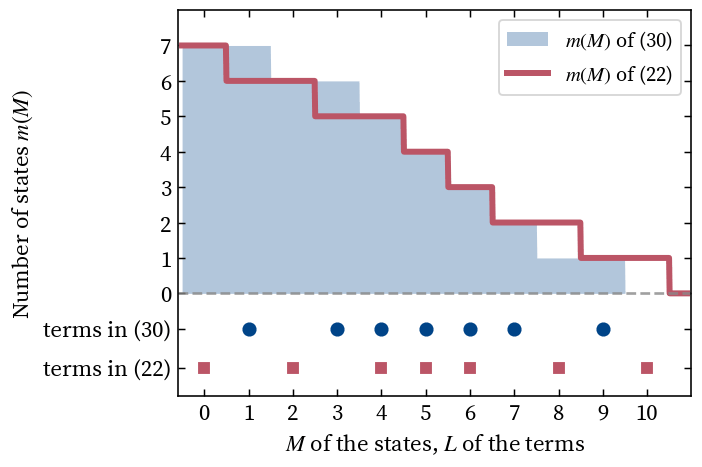

**Goal.** A space of f-electron orbital states contains $x$ copies of (30) and $y$ copies of (22), and nothing else. These are two irreducible representations of the group G2, with 77 states each. We want $x$ and $y$ from as few counts as possible. Let $d_M$ be the number of states in the space with orbital projection $M$.

1. **Choose the sectors.** From $M=4$ to $7$ the red line follows the top of the blue band. Every count there gives a multiple of $x+y$, as does the total dimension, so adding such sectors never separates the unknowns. Work at the right-hand end instead.

2. **Count $d_9$ and $d_{10}$.** Both profiles have height 1 at $M=9$, but only one reaches $M=10$. Thus $d_{10}$ is the number of copies of that representation, and $d_9-d_{10}$ that of the other.

3. **Test the result.** Read the two heights at $M=3$, weight them with $x$ and $y$, and compare with a direct count of $d_3$. A mismatch means a counting error or a third representation.

4. **Label the terms.** A drop between $M=L$ and $L+1$ marks a term with that $L$. Where both marker rows are filled, $L$ cannot identify the representation. Diagonalize the G2 Casimir operator for those $L$ only; its eigenvalues differ between (30) and (22).